# A frozen specific current: a wrong calculation for a current mirror, and its repair

A saturated long-channel MOSFET with constant mobility and constant slope factor $n$ has the transconductance efficiency

$$\eta\equiv\frac{g_m}{I_D}=\frac{1}{n\phi_t\,D(\mathrm{IC})},\qquad D(\mathrm{IC})=\frac12+\sqrt{\frac14+\mathrm{IC}},\qquad \mathrm{IC}=\frac{I_D}{I_\mathrm{spec}}.\tag{1}$$

Here $I_D$ is the drain current, $g_m=\partial I_D/\partial V_G$ is the gate transconductance at fixed source voltage and temperature, and $\phi_t=k_BT/e$ is the thermal voltage. The inversion coefficient IC measures the current in units of the specific current $I_\mathrm{spec}$. Voltages are referred to the bulk.

Equation (1) is derived in Section 5. **The attempt in Section 2 applies it wrongly and reaches wrong answers.** At each prompt, write down your prediction before you read on.

## 1. The mirror

Two n-channel transistors, M1 and M2, of a model silicon process share one gate voltage. Their sources and bulks are grounded. M1 has its gate tied to its drain and carries the reference current $I_1$. M2 carries the output current $I_2$; it has the same length $L$ as M1 and a width $W$ larger by the factor $m$ = 3.

Both transistors are saturated, with currents independent of their drain voltages. They have the same temperature and the same threshold voltage. The model has no gate current, no bulk current and no edge effects.

The assumed parameters are:

- slope factor $n$ = 1.25;
- mobility $\mu$ = 400 cm²/(V s);
- a gate dielectric of relative permittivity $\varepsilon_r$ = 4 and thickness $t_\mathrm{ox}$ = 7 nm, with capacitance per area $C_\mathrm{ox}=\varepsilon_r\varepsilon_0/t_\mathrm{ox}$;
- aspect ratio $W/L$ = 10 for M1.

We take $n$, $\mu$ and $C_\mathrm{ox}$ to be independent of bias and position, and also of temperature unless stated otherwise. All numerical results belong to this model.

At $T_0$ = 300 K the reference current is set to put M1 at IC = 30, which takes $I_1$ = 101 µA. This current is held fixed when the mirror is heated to $T_1$ = 400 K.

**Task.** Find $\eta$ for both transistors at both temperatures, and find the low-frequency current gain $A=dI_2/dI_1$.

## 2. The wrong attempt

One of the following lines is false, and the answers that rest on it are wrong.

**Line 1.** For M1 at $T_0$, the specific current is $I_1/\mathrm{IC}$ = 3.38 µA. With $\phi_t$ = 25.9 mV and $D$ = 6.0, equation (1) gives $\eta_1$ = 5.16 V⁻¹.

**Line 2.** M2 is $m$ times as wide, so it carries $I_2=mI_1$ = 304 µA.

**Line 3.** Both transistors come from one process, so the value $I_\mathrm{spec}$ = 3.38 µA serves for both of them and at both temperatures.

**Line 4.** M2 therefore operates at IC = 90, where $D$ = 10.0. Its efficiency is $\eta_2$ = 3.09 V⁻¹ (**wrong**).

**Line 5.** A small change of the shared gate voltage changes each current in proportion to its transconductance. Hence

$$A=\frac{g_{m2}}{g_{m1}}=\frac{\eta_2I_2}{\eta_1I_1}=m\,\frac{\eta_2}{\eta_1},$$

which gives $A$ = 1.80 (**wrong**).

**Line 6.** Heating changes neither current, so both inversion coefficients stay as they were. The thermal voltage rises to 34.5 mV, and both efficiencies are multiplied by $T_0/T_1$. They fall by 25 %, to $\eta_1$ = 3.87 V⁻¹ and $\eta_2$ = 2.32 V⁻¹ (**both wrong**).

> **Predict.** Two of these lines contradict each other, whatever the process parameters are. Which two? Look for a test that needs no transistor equation.

## 3. The symptom

Cut M2 lengthwise into $m$ strips of equal width. Each strip is a copy of M1 with the same gate and source voltages, and the drain voltage does not affect its current. Therefore

$$I_2(V_G)=m\,I_1(V_G)$$

at every gate voltage for which both transistors are saturated. Differentiating this identity gives

$$g_{m2}=m\,g_{m1},\qquad A=m,\qquad \eta_2=\eta_1.\tag{2}$$

Line 2 uses the ratio $m$, and Line 5 contradicts it. **The attempt describes a mirror that multiplies every reference current by 3, yet multiplies a change of that current by 1.80.** No function $I_2(I_1)$ has both properties.

> **Predict.** The strip argument compares transistors at one temperature, so it does not test the temperature scaling in Line 6. Which limit would? Think of a law in which the thermal voltage does not appear.

In the strong-inversion limit, a saturated long-channel transistor with constant mobility, grounded source and threshold voltage $V_T$ obeys the square law:

$$I_D=\frac{\mu C_\mathrm{ox}}{2n}\frac WL\,(V_G-V_T)^2,\qquad g_m=\sqrt{\frac{2\mu C_\mathrm{ox}}{n}\frac WL\,I_D}.\tag{3}$$

At fixed current, with $\mu$, $n$ and $C_\mathrm{ox}$ independent of temperature, this $g_m$ does not change on heating. The reasoning of Line 6 multiplies $g_m$ by $T_0/T_1$ at any inversion coefficient, however large. It therefore misses the strong-inversion limit, which is the second symptom.

## 4. The faulty line

> **Predict.** Which single line feeds both symptoms? How must $I_\mathrm{spec}$ depend on width and temperature to remove them?

**Line 3 is false.** It takes a value that belongs to one transistor at one temperature and treats it as a constant of the process.

The first symptom fixes the dependence on width. Since $D$ increases strictly with IC, equal efficiencies at equal temperature require equal inversion coefficients. M2 carries $m$ times the current of M1, so it must have $m$ times the specific current.

The second symptom fixes the dependence on temperature. For large IC, equation (1) gives $g_m\to\sqrt{I_DI_\mathrm{spec}}/(n\phi_t)$. This can agree with equation (3) if, and only if, $I_\mathrm{spec}$ contains a factor $\phi_t^2$ that cancels the $\phi_t$ in the denominator.

## 5. The mended derivation

### The charge at one point of the channel

Let $Q$ be the magnitude of the inversion charge per area, $\psi_s$ the surface potential and $V$ the electron quasi-Fermi potential, which runs from $V_S$ at the source to $V_D$ at the drain. The model rests on two premises: the charge is linear in the surface potential, and the electrons obey Boltzmann statistics with a bias-independent prefactor $Q_0$. Thus

$$Q=nC_\mathrm{ox}(\psi_P-\psi_s),\qquad Q=Q_0\exp\frac{\psi_s-V}{\phi_t},$$

where $\psi_P=\psi_0+V_G/n$ and $\psi_0$ is independent of bias.

Define $q=Q/(2nC_\mathrm{ox}\phi_t)$. The first premise becomes $\psi_s=\psi_P-2\phi_tq$. Inserting this in the logarithm of the second gives

$$2q+\ln q=\frac{V_P-V}{\phi_t},\qquad V_P=\psi_P+\phi_t\ln\frac{Q_0}{2nC_\mathrm{ox}\phi_t}\equiv\frac{V_G-V_T}{n}.\tag{4}$$

The last equality defines the threshold voltage $V_T$, which may depend on temperature. Neither $W$ nor $L$ appears in equation (4).

### The current

With $x$ measured from source to drain, drift and diffusion together carry the steady current

$$I_D=\mu WQ\,\frac{dV}{dx}.$$

> **Predict.** Integrate along the channel with $q$ as the variable. How many factors of $\phi_t$ come out in front, and where does $W/L$ enter?

At fixed gate voltage, equation (4) gives $dV=-\phi_t(2+1/q)\,dq$. The current is the same at every $x$. With $q_s$ and $q_d$ the values of $q$ at source and drain,

$$I_DL=2n\mu C_\mathrm{ox}W\phi_t^2\int_{q_d}^{q_s}(2q+1)\,dq.$$

One factor of $\phi_t$ comes from the unit of charge and one from $dV$. The width comes from the cross-section and the length from the integral over $x$. The result is

$$I_D=I_\mathrm{spec}\left[(q_s^2+q_s)-(q_d^2+q_d)\right],\qquad \boxed{I_\mathrm{spec}=2n\mu C_\mathrm{ox}\frac WL\,\phi_t^2}.\tag{5}$$

This expression replaces Line 3. Saturation is the limit $q_d\to0$, in which

$$\mathrm{IC}=q_s^2+q_s,\qquad q_s=\sqrt{\frac14+\mathrm{IC}}-\frac12.\tag{6}$$

The other root of the quadratic is negative and is discarded because $q_s>0$.

### The transconductance

> **Predict.** Differentiate equations (4) and (6) with respect to the gate voltage. Which factor cancels?

At the source, equation (4) gives

$$\frac{\partial q_s}{\partial V_G}=\frac{q_s}{n\phi_t\,(2q_s+1)}.$$

Equation (6) gives $dI_D/dq_s=I_\mathrm{spec}(2q_s+1)$. The factor $2q_s+1$ cancels in the product, leaving

$$g_m=\frac{I_\mathrm{spec}\,q_s}{n\phi_t},\qquad \frac{g_m}{I_D}=\frac{1}{n\phi_t\,(1+q_s)}.$$

Since $1+q_s=D(\mathrm{IC})$, this is equation (1). Its limits are

$$\eta\to\frac{1}{n\phi_t}\quad(\mathrm{IC}\to0,\ \text{weak inversion}),\qquad \eta\simeq\frac{1}{n\phi_t\sqrt{\mathrm{IC}}}\quad(\mathrm{IC}\gg1,\ \text{strong inversion}).$$

Inserting equation (5) in the second limit cancels $\phi_t$ and returns the transconductance of equation (3). The threshold voltage has dropped out of $\eta$, so its temperature dependence has no effect on $\eta$ at fixed current.

## 6. The mirror, done correctly

> **Predict.** What is the inversion coefficient of M2 at $T_0$? Does heating at fixed current move the mirror towards weak or towards strong inversion?

By equation (5), M2 has the specific current 10.1 µA at $T_0$. Its current and its specific current are both $m$ times those of M1, so it also operates at IC = 30. Both transistors have $\eta$ = 5.16 V⁻¹. Their transconductances are 0.523 mA/V and 1.57 mA/V, in the ratio $A=m$ that equation (2) requires.

Heating multiplies both specific currents by $(T_1/T_0)^2$ = 1.78. The inversion coefficient falls to 16.9, towards weak inversion, and $D$ falls to 4.64. The smaller $D$ offsets part of the larger $\phi_t$, and both transistors have $\eta$ = 5.00 V⁻¹. The efficiency drops by 2.98 %, where Line 6 claimed 25 %.

## 7. The size of the error

Let $r$ be the true specific current divided by the frozen one. With the subscript 0 marking M1 at $T_0$,

$$r=\frac{W/L}{(W/L)_0}\left(\frac{T}{T_0}\right)^2.$$

The attempt uses $r\,\mathrm{IC}$ in place of the true IC. It has the correct prefactor $1/(n\phi_t)$, so

$$\rho\equiv\frac{\eta_\mathrm{wrong}}{\eta}=\frac{D(\mathrm{IC})}{D(r\,\mathrm{IC})}.\tag{7}$$

| Case | $r$ | True IC | Wrong IC | True $\eta$ (V⁻¹) | Wrong $\eta$ (V⁻¹) | Shortfall $1-\rho$ |
|---|---|---|---|---|---|---|
| M2 at 300 K | 3 | 30 | 90 | 5.16 | 3.09 | 40 % |
| M1 at 400 K | 1.78 | 16.9 | 30 | 5.00 | 3.87 | 22.7 % |
| M2 at 400 K | 5.33 | 16.9 | 90 | 5.00 | 2.32 | 53.6 % |

> **Predict.** For a given $r>1$, how small can $\rho$ become? Would a check of the efficiency in the weak-inversion limit expose the slip?

Because $D$ increases, $\rho<1$. In the other direction,

$$\sqrt r\,D(\mathrm{IC})=\frac{\sqrt r}{2}+\sqrt{\frac r4+r\,\mathrm{IC}}>D(r\,\mathrm{IC}),$$

so $1/\sqrt r<\rho<1$. The lower bound is approached as $\mathrm{IC}\to\infty$. The upper bound is approached as $\mathrm{IC}\to0$, where $I_\mathrm{spec}$ drops out of the efficiency. A check of the efficiency in that limit cannot expose the slip.

The ratio $\rho$ of equation (7) is plotted against the true IC for the three cases of the table, with $r$ held at 1.78, 3 and 5.33. Each curve starts near 1 in weak inversion and falls towards $1/\sqrt r$ in strong inversion. At the mirror's operating point at $T_0$, IC = 30, M2 has $\rho$ = 0.600, already close to its bound $1/\sqrt m$ = 0.577.

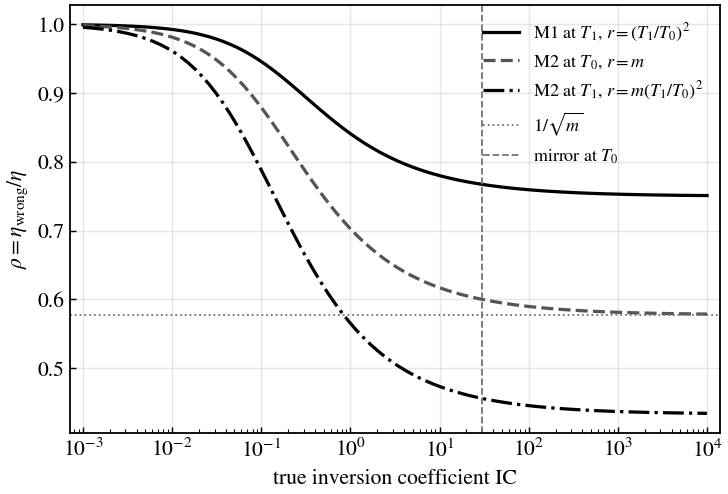

### The effect on a mismatch estimate

Raise the threshold of M2 by an assumed $\Delta V_T$ = 2 mV at $T_0$. The current depends on $V_T$ through $V_G-V_T$, so to first order

$$\frac{\Delta I_2}{I_2}=-\eta_2\,\Delta V_T.$$

The output current falls by 1.03 %. The wrong attempt predicts 0.619 % and so understates the sensitivity of the mirror to threshold mismatch.

> **Predict.** At fixed currents and temperature, how must both aspect ratios change to halve this sensitivity?

With a frozen specific current, no change of aspect ratio would have any effect. In the mended model $D$ must double, to 12.0. Equation (6) gives $\mathrm{IC}=D(D-1)$ = 132, and equation (5) then requires both aspect ratios to be multiplied by 0.227.

### A mobility that depends on temperature

> **Predict.** Let $\mu(T)=\mu(T_0)\,(T/T_0)^{-a}$, still independent of bias and position. For which exponent $a$ does the temperature part of the slip vanish?

The derivation in Section 5 holds at each temperature, and equation (5) now gives $r=(T/T_0)^{2-a}$ for M1. For $a=2$ the specific current is independent of temperature, and freezing it causes no error for M1. On heating, the frozen value underestimates $\eta$ if $a<2$ and overestimates it if $a>2$.

With an assumed $a$ = 1.5, M1 operates at IC = 26.0 at $T_1$, and equation (7) gives a shortfall of 6.31 %. The error from the width does not involve $a$: at $T_0$ and IC = 30, the frozen specific current makes the efficiency of M2, its transconductance and the current gain of the mirror each 40 % too low.